Appendix: Generation–recombination limit of a pair-breaking detector

A superconducting film of volume V holds N quasiparticles, with steady thermal mean N₀ and density n = N₀/V. The population is spatially uniform, and N₀ ≫ 1. The gap Δ is measured from the Fermi level, so breaking a pair costs at least 2Δ. Spectral densities are one-sided (f ≥ 0), and ω = 2πf. Power means absorbed power.

Problem 1. The thermal population

Find n at temperature T from the BCS density of states. Simplify the result for Δ ≫ kT, and bound the error of the simplification.

Solution. Let D be the normal-state density of states at the Fermi level, per unit volume and energy and for one spin. Two spins and two branches of excitations (electron-like and hole-like) give

n = 4D ∫ from Δ to ∞ of [E/√(E² − Δ²)] / (exp(E/kT) + 1) dE.

Put E = Δ cosh u and a = Δ/kT. Then dE/√(E² − Δ²) = du, and

n = 4DΔ ∫ from 0 to ∞ of cosh u / (exp(a cosh u) + 1) du.

Write x = a cosh u. The occupation is exp(−x)/(1 + exp(−x)), which lies between [1 − exp(−x)] exp(−x) and exp(−x). Since x ≥ a, replacing the occupation by exp(−x) overestimates n by a fraction of the replaced value smaller than exp(−a). The remaining integral is the modified Bessel function K₁(a), so for a ≫ 1

n ≈ 4DΔ K₁(Δ/kT).   (1)

Problem 2. The small-signal lifetime

Thermal phonons break pairs at g events per second. Quasiparticles recombine in pairs, and their number falls by this process at the rate RN²/V, where R is the recombination coefficient. Phonons released by recombination leave the film without breaking further pairs. Find the lifetime τ of a small disturbance, and compare it with the mean lifetime of one quasiparticle.

Solution. Each generation event adds two quasiparticles, so

dN/dt = 2g − RN²/V.

The steady state fixes 2g = RN₀²/V. Inserting N = N₀ + δ gives

dδ/dt = −(2RN₀/V) δ − (R/V) δ².

For |δ| ≪ N₀ the linear term governs the decay, with

τ = V/(2RN₀) = 1/(2Rn).   (2)

In terms of τ the full rate equation is

dN/dt = (N₀² − N²)/(2τN₀).   (3)

For a start above N₀ its solution is N = N₀ coth(t/2τ + b), with b > 0 set by the initial number. At late times the excess is 2N₀ exp(−2b) exp(−t/τ), which confirms τ as the decay time.

One chosen quasiparticle disappears at the rate (RN₀²/V)/N₀ = RN₀/V. Its mean lifetime is therefore 2τ. The doubling arises because an added quasiparticle also raises the loss rate of those already present.

Problem 3. The number noise

Find the spectral density S(f) of the fluctuations of N, and check its total variance by a separate argument.

Solution. In the steady state, generation and recombination events each occur at the rate g. Treat them as independent Poisson streams of steps +2 and −2. By Carson's theorem a Poisson stream of impulses of size s and rate r has the one-sided spectral density 2s²r at f > 0. The two streams add to

2 · 2² · (g + g) = 16g.

From 2g = RN₀²/V and (2), g = N₀/(4τ), so the source has the density 4N₀/τ. It drives the linear equation dδ/dt = −δ/τ + source, whose squared response is τ²/(1 + ω²τ²). Hence

S(f) = 4N₀τ/(1 + ω²τ²).   (4)

Integrating over f from 0 to ∞ gives the variance N₀.

For the separate check, count the pairs available for recombination exactly. With N quasiparticles present, the event rate is (R/2) N(N − 1)/V. Let N be even, as it remains when all steps are ±2. Detailed balance between N and N + 2 requires

P(N + 2)/P(N) = N₀²/[(N + 1)(N + 2)],

where N₀² = 2gV/R. Thus P(N) is proportional to N₀^N/N! on the even integers. Its mean is N₀ tanh N₀, and its mean of N(N − 1) is N₀². The variance is therefore

N₀ tanh N₀ + N₀²/cosh² N₀,

which tends to N₀ for N₀ ≫ 1. Together with the correlation decay exp(−t/τ), this variance reproduces (4), because S(f) = 4 ∫ from 0 to ∞ of N₀ exp(−t/τ) cos ωt dt.

Problem 4. The responsivity

A signal of power P creates quasiparticles at the rate ηP/Δ. Here η is the pair-breaking efficiency, the fraction of the absorbed energy that remains in quasiparticles when each is counted at Δ. The signal leaves Δ, R and g unchanged. Find the steady response and the response to a small modulation.

Solution. Add ηP/Δ to the right side of (3). In the steady state

N = √(N₀² + 2τN₀ηP/Δ).

The slope at P = 0 is

dN/dP = ητ/Δ.   (5)

To read the range of linearity, define the thermal pair-breaking power, with 2Δ counted per event:

P_th = 2Δg = ΔN₀/(2τ).   (6)

Then N = N₀ √(1 + ηP/P_th), and the response is linear for ηP ≪ P_th.

A small modulation at angular frequency ω, with time factor exp(iωt), obeys iωδ = −δ/τ + ηP/Δ. The complex response is therefore

δ/P = (ητ/Δ)/(1 + iωτ).   (7)

Problem 5. The sensitivity limit

The noise-equivalent power (NEP) is the square root of the noise density of N divided by the magnitude of the response δ/P. Find it for generation–recombination noise, and express it through n, R and V.

Solution. Dividing the square root of (4) by the magnitude of (7) gives

NEP = [2√(N₀τ)/√(1 + ω²τ²)] · [Δ√(1 + ω²τ²)/(ητ)].

The roll-off factors cancel, since signal and noise pass through the same relaxation. What remains is

NEP = (2Δ/η) √(N₀/τ).   (8)

The lifetime in (8) is the small-signal lifetime. Inserting the single-particle lifetime 2τ in its place would give a value too small by the factor √2.

With N₀ = nV and τ = 1/(2Rn),

NEP = (2Δ/η) n √(2RV).   (9)

At fixed Δ, η and R, the limit falls in proportion to the density but as the square root of the volume. The density enters fully because fewer quasiparticles make less noise and also live longer.

Equations (6) and (8) combine to

NEP² = 8ΔP_th/η².

This is shot noise in energy steps of 2Δ. One stream carrying the power P_th contributes 2 · 2Δ · P_th, and generation and recombination together contribute twice that. The factor 1/η² refers the noise to absorbed signal power. Readout noise that is independent of N adds a non-negative term to NEP², so (8) is a lower bound for a detector that obeys these premises.

Problem 6. A hafnium inductor at 80 mK

A model hafnium inductor on silicon is 0.1 cm long, 2000 nm wide and 100 nm thick. It is taken to be superconducting, with these assumed parameters: gap Δ = 0.06 meV, single-spin density of states D = 2 × 10²² eV⁻¹ cm⁻³, small-signal lifetime τ = 100 µs at the operating temperature, and efficiency η = 0.5. The results belong to this model.

(a) Find the NEP.
(b) Find its change on cooling to 70 mK with Δ, η and R fixed, and the volume change that would give the same gain without cooling.
(c) Compare the pulse from one absorbed photon of wavelength 1550 nm with the rms number fluctuation.

Solution. (a) The volume is 200 µm³, and Δ/kT = 8.70. The error bound of Problem 1 is exp(−Δ/kT) = 1.7 × 10⁻⁴. Equation (1) then gives

n = 353 µm⁻³ and N₀ = nV = 7.05 × 10⁴.

From (8),

NEP = (2Δ/η) √(N₀/τ) = 1.02 × 10⁻¹⁸ W/√Hz.

The thermal pair-breaking power (6) is P_th = 3.39 × 10⁻¹⁵ W, which sets the scale of the linear range.

(b) Equation (2) gives R = 1/(2nτ) = 14.2 µm³/s. At the lower temperature, (1) gives n′ = 94.7 µm⁻³, and the lifetime becomes 1/(2Rn′) = 372 µs. The new limit is

NEP′ = 2.74 × 10⁻¹⁹ W/√Hz,

which is 0.268 times the first value. By (9) this ratio equals n′/n. To reach the same limit at the original temperature, the volume would have to shrink to (n′/n)² = 0.0721 times its original value.

The plot below shows the NEP against temperature for the original volume of 200 µm³ and for 0.0721 times that volume, with Δ, D, η and R fixed. The original inductor reaches the marked limit NEP′ at 70 mK, the smaller one already at 80 mK.

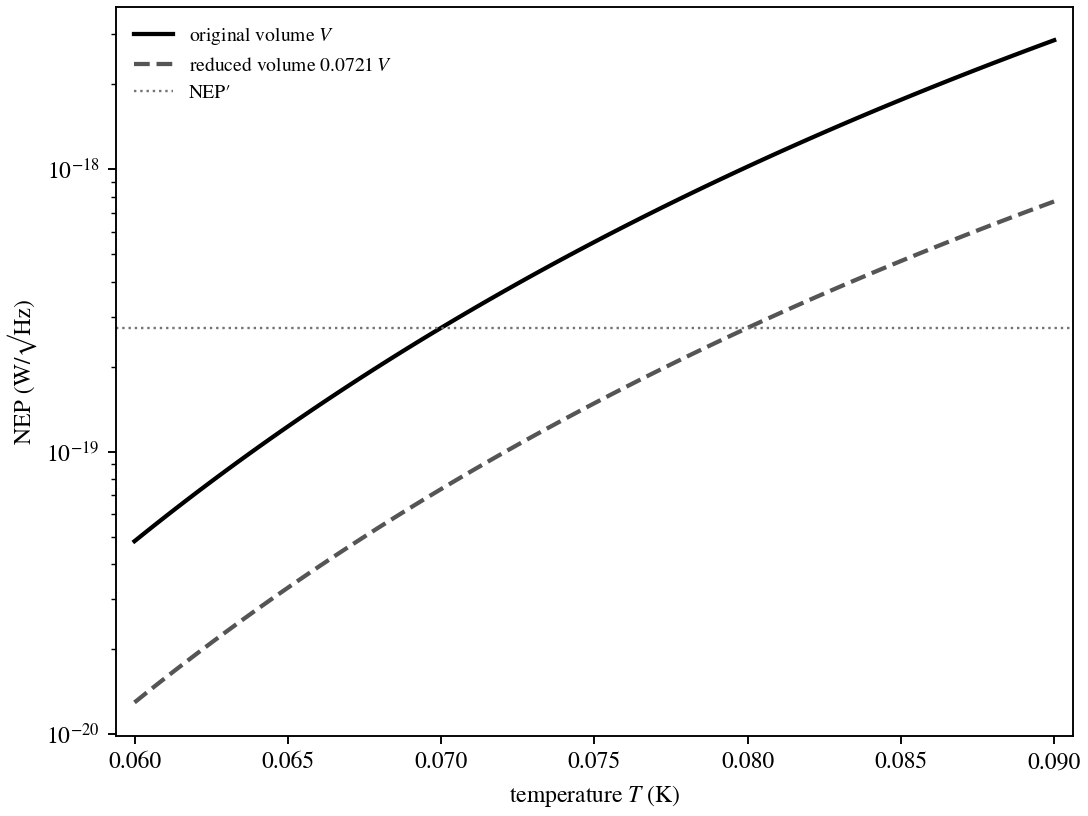

(c) Let the photon's energy spread uniformly through the inductor and turn into quasiparticles in a time much shorter than τ. The initial excess at wavelength λ is

δ₀ = ηhc/(λΔ) = 6670.

At the original temperature the rms fluctuation is √N₀ = 266. The unfiltered ratio of pulse height to rms generation–recombination noise is therefore 25.1.

The quadratic term of Problem 2 raises the initial decay rate of the pulse above 1/τ by the fraction δ₀/(2N₀), here 4.7 percent.